# Single-gate swing set by the charge centroid

In a film with two gates, sweeping one gate while the other is held fixed gives a weak-inversion swing that depends on where the electrons sit between the two surfaces. The mean electron position is enough to fix this dependence:

$$
S_1=\ln(10)\,\frac{kT}{q}\;\frac{t+T_1+T_2}{t-x_c+T_2}.
$$

Here $q>0$ is the elementary charge, $t$ is the film thickness, $x_c$ is the mean electron position measured from surface 1, and $T_1$, $T_2$ are the semiconductor-equivalent thicknesses of the two gate insulators, defined in step 1.

## Premises and conventions

The coordinate $x$ runs across the film from surface 1 ($x=0$) to surface 2 ($x=t$). The coordinate $y$ runs along the channel from source ($y=0$) to drain ($y=L$). The film has permittivity $\varepsilon$; insulator $i$ has thickness $t_{\mathrm{ox}i}$ and permittivity $\varepsilon_{\mathrm{ox}i}$. The derivation rests on five premises.

1. **Long channel.** The gates are uniform along $y$, and the end regions at source and drain are left out, so the electrostatics is one-dimensional in $x$.
2. **Weak inversion.** Mobile charge is left out of Poisson's equation. The charge that remains (ionised dopants, interface charge, insulator charge) does not change with gate voltage.
3. **Gate contacts.** The potential at the outer face of insulator $i$ is $U_i=V_{Gi}-\Phi_i$, where $\Phi_i$ is a constant set by the gate work function and the potential reference.
4. **Boltzmann statistics.** The electron density is
$$
n(x,y)=n_r\,\exp\!\left\{\frac{q[\psi(x)-V(y)]}{kT}\right\},
$$
with constant $n_r$. The quasi-Fermi potential $V$ is uniform across the film, with $V(0)=0$ and $V(L)=V_D>0$.
5. **Transport.** The current is carried by electrons with a mobility $\mu$ that depends on neither position nor gate voltage.

By premises 1 and 2, $\psi$ does not depend on $y$.

## Step 1: How the potential follows gate 1

Define the response of the potential to gate 1, with gate 2 fixed:

$$
g(x)=\left.\frac{\partial\psi(x)}{\partial V_{G1}}\right|_{V_{G2}}.
$$

In the film, Poisson's equation is $\varepsilon\,\psi''(x)=-\rho(x)$. The charge density $\rho$ does not change with $V_{G1}$, so differentiation gives $g''(x)=0$. The response is therefore linear, even where dopants make $\psi$ itself curved:

$$
g(x)=a-bx .
$$

The same argument makes the response linear inside each insulator. Its value is 1 at the outer face of insulator 1 and 0 at the outer face of insulator 2.

Interface charge is fixed, so it drops out when the jump condition on the displacement is differentiated. The response of the displacement is thus continuous at both surfaces:

$$
\varepsilon_{\mathrm{ox1}}\frac{1-a}{t_{\mathrm{ox1}}}=\varepsilon b,
\qquad
\varepsilon_{\mathrm{ox2}}\frac{a-bt}{t_{\mathrm{ox2}}}=\varepsilon b .
$$

With the equivalent thicknesses

$$
T_i=\frac{\varepsilon\,t_{\mathrm{ox}i}}{\varepsilon_{\mathrm{ox}i}},
$$

these conditions become

$$
1-a=bT_1,\qquad a-bt=bT_2 .
$$

Adding them eliminates $a$ and gives $1=b(t+T_1+T_2)$. Write $\Lambda=t+T_1+T_2$. Then $b=1/\Lambda$, and the second condition gives $a=(t+T_2)/\Lambda$. Hence

$$
g(x)=\frac{t-x+T_2}{\Lambda}.
$$

This is a voltage divider: the numerator is the equivalent distance from $x$ to gate 2, and the denominator is the equivalent distance between the gates.

## Step 2: From current to sheet density

Let $N_0$ be the electron sheet density at the source end, where $V=0$:

$$
N_0=n_r\int_0^t e^{q\psi(x)/kT}\,dx .
$$

At position $y$ the sheet density is $N_0e^{-qV(y)/kT}$. For a channel of width $W$, the current from drain to source is

$$
I=q\mu W N_0\,e^{-qV/kT}\,\frac{dV}{dy}.
$$

Current continuity makes $I$ independent of $y$. Integrating from source to drain gives

$$
IL=q\mu W N_0\int_0^{V_D}e^{-qV/kT}\,dV
=\mu W kT\,N_0\left(1-e^{-qV_D/kT}\right).
$$

At fixed $V_D$ and $T$, every factor except $N_0$ is independent of $V_{G1}$. The swing, defined as the gate-voltage change per decade of current at the local slope, is therefore

$$
S_1=\left(\frac{\partial\log_{10}I}{\partial V_{G1}}\right)^{-1}
=\ln(10)\left(\frac{\partial\ln N_0}{\partial V_{G1}}\right)^{-1}.
$$

## Step 3: The centroid appears

Differentiate $N_0$ under the integral sign, which is allowed because the integrand is smooth in $V_{G1}$ and the interval is finite:

$$
\frac{\partial\ln N_0}{\partial V_{G1}}
=\frac{q}{kT}\,
\frac{\int_0^t g(x)\,e^{q\psi(x)/kT}\,dx}{\int_0^t e^{q\psi(x)/kT}\,dx}
=\frac{q}{kT}\,\langle g\rangle .
$$

The brackets denote an average weighted by the electron density. The factor $e^{-qV(y)/kT}$ cancels in such an average, so it has the same value at every $y$. The charge centroid is

$$
x_c=\langle x\rangle=\frac{\int_0^t x\,n\,dx}{\int_0^t n\,dx}.
$$

Because $g$ is linear in $x$, its average equals its value at the average position:

$$
\langle g\rangle=\frac{t-\langle x\rangle+T_2}{\Lambda}=g(x_c).
$$

Inserting this into the expression for the swing gives

$$
\boxed{\,S_1=\ln(10)\,\frac{kT}{q}\;\frac{t+T_1+T_2}{t-x_c+T_2}\,}
$$

## Consequences

**Reading as a divider.** With $S_0=\ln(10)\,kT/q$, the result can be written

$$
S_1=S_0\left(1+\frac{x_c+T_1}{t-x_c+T_2}\right).
$$

The fractional excess over $S_0$, $(S_1-S_0)/S_0$, is the equivalent distance from the centroid to gate 1 divided by that from the centroid to gate 2. Moving the centroid away from gate 1 raises $S_1$.

**Sweeping the other gate.** Exchanging the roles of the gates gives the response $(x+T_1)/\Lambda$ to gate 2. At the same bias point, the swing $S_2$ for gate 2 then satisfies

$$
\frac{S_0}{S_1}+\frac{S_0}{S_2}=1 .
$$

**Bias dependence.** The centroid moves during the sweep. Differentiating the weighted average $\langle x\rangle$ gives

$$
\frac{\partial x_c}{\partial V_{G1}}
=\frac{q}{kT}\bigl(\langle xg\rangle-\langle x\rangle\langle g\rangle\bigr)
=-\frac{q}{kT\,\Lambda}\bigl(\langle x^2\rangle-\langle x\rangle^2\bigr)<0 .
$$

Raising $V_{G1}$ draws the electrons toward surface 1 and lowers $S_1$. The boxed formula is thus a local slope, to be evaluated with the centroid at the bias of interest.

## Numerical illustration: germanium film with unlike gates

Take an undoped germanium film with $t=$ 10 nm at 300 K, without interface or insulator charge. Its static dielectric constant is 16.2 (compiled value, Ioffe Institute). The front insulator is a model high-k layer, 3 nm thick, with an assumed relative permittivity of 20. The back insulator is a model oxide, 5 nm thick, with an assumed relative permittivity of 3.9. The swings below are therefore those of the model.

The equivalent thicknesses are $T_1=$ 2.43 nm and $T_2=$ 20.8 nm, so $\Lambda=$ 33.2 nm. The thermal factor is $S_0=$ 59.5 mV per decade.

**Centroid.** Without fixed charge, $\psi(x)=\psi(0)-Fx$ with a uniform field $F$. Displacement continuity gives voltage drops $FT_1$, $Ft$ and $FT_2$ across the three layers, so

$$
F=\frac{U_1-U_2}{\Lambda},\qquad
u=\frac{qFt}{kT}=\frac{q(U_1-U_2)}{kT}\,\frac{t}{\Lambda}.
$$

The electron density is proportional to $e^{-ux/t}$. With $s=x/t$ and $u\ne0$,

$$
\frac{x_c}{t}=\frac{\int_0^1 s\,e^{-us}\,ds}{\int_0^1 e^{-us}\,ds}
=\frac1u-\frac{1}{e^u-1}.
$$

A common shift of $U_1$ and $U_2$ leaves $u$ and $x_c$ unchanged. The common level is taken low enough for the weak-inversion premise to hold.

**Swing.** Consider two bias points with opposite differences $U_1-U_2$. At each of them, gate 1 is swept with gate 2 fixed:

| $U_1-U_2$ (V) | $u$ | $x_c$ (nm) | $S_1/S_0$ | $S_1$ (mV per decade) |
|---:|---:|---:|---:|---:|
| 0.3 | 3.50 | 2.55 | 1.18 | 70.0 |
| -0.3 | −3.50 | 7.45 | 1.42 | 84.8 |

The film and both insulators are the same in the two rows. Reversing the transverse field moves the centroid from the front half of the film to the back half, and this shift alone raises the front-gate swing from 70.0 to 84.8 mV per decade.

The difference $U_1-U_2$ is varied in the plot of $S_1$ for this film, with $t=$ 10 nm, $T_1=$ 2.43 nm, $T_2=$ 20.8 nm and the temperature of 300 K held fixed. The swing falls steadily as the difference rises and stays between the values for a centroid at surface 2, 95.2 mV per decade, and at surface 1, 64.2 mV per decade.

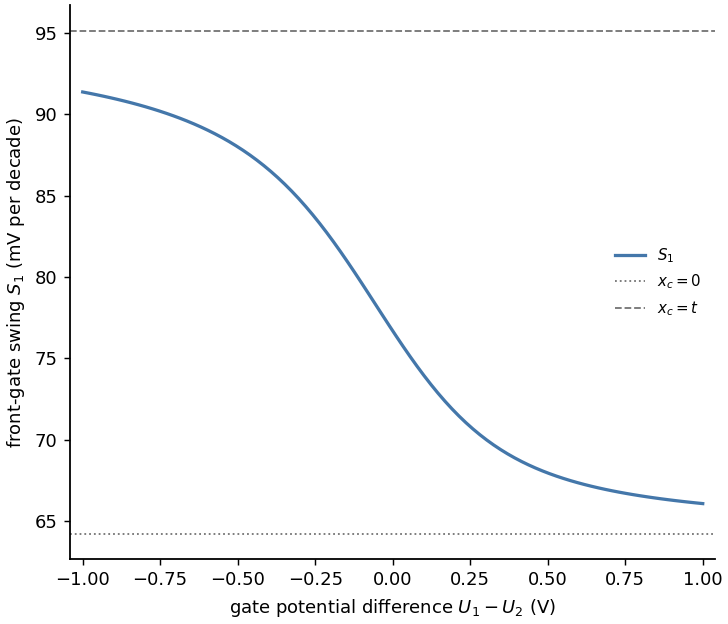

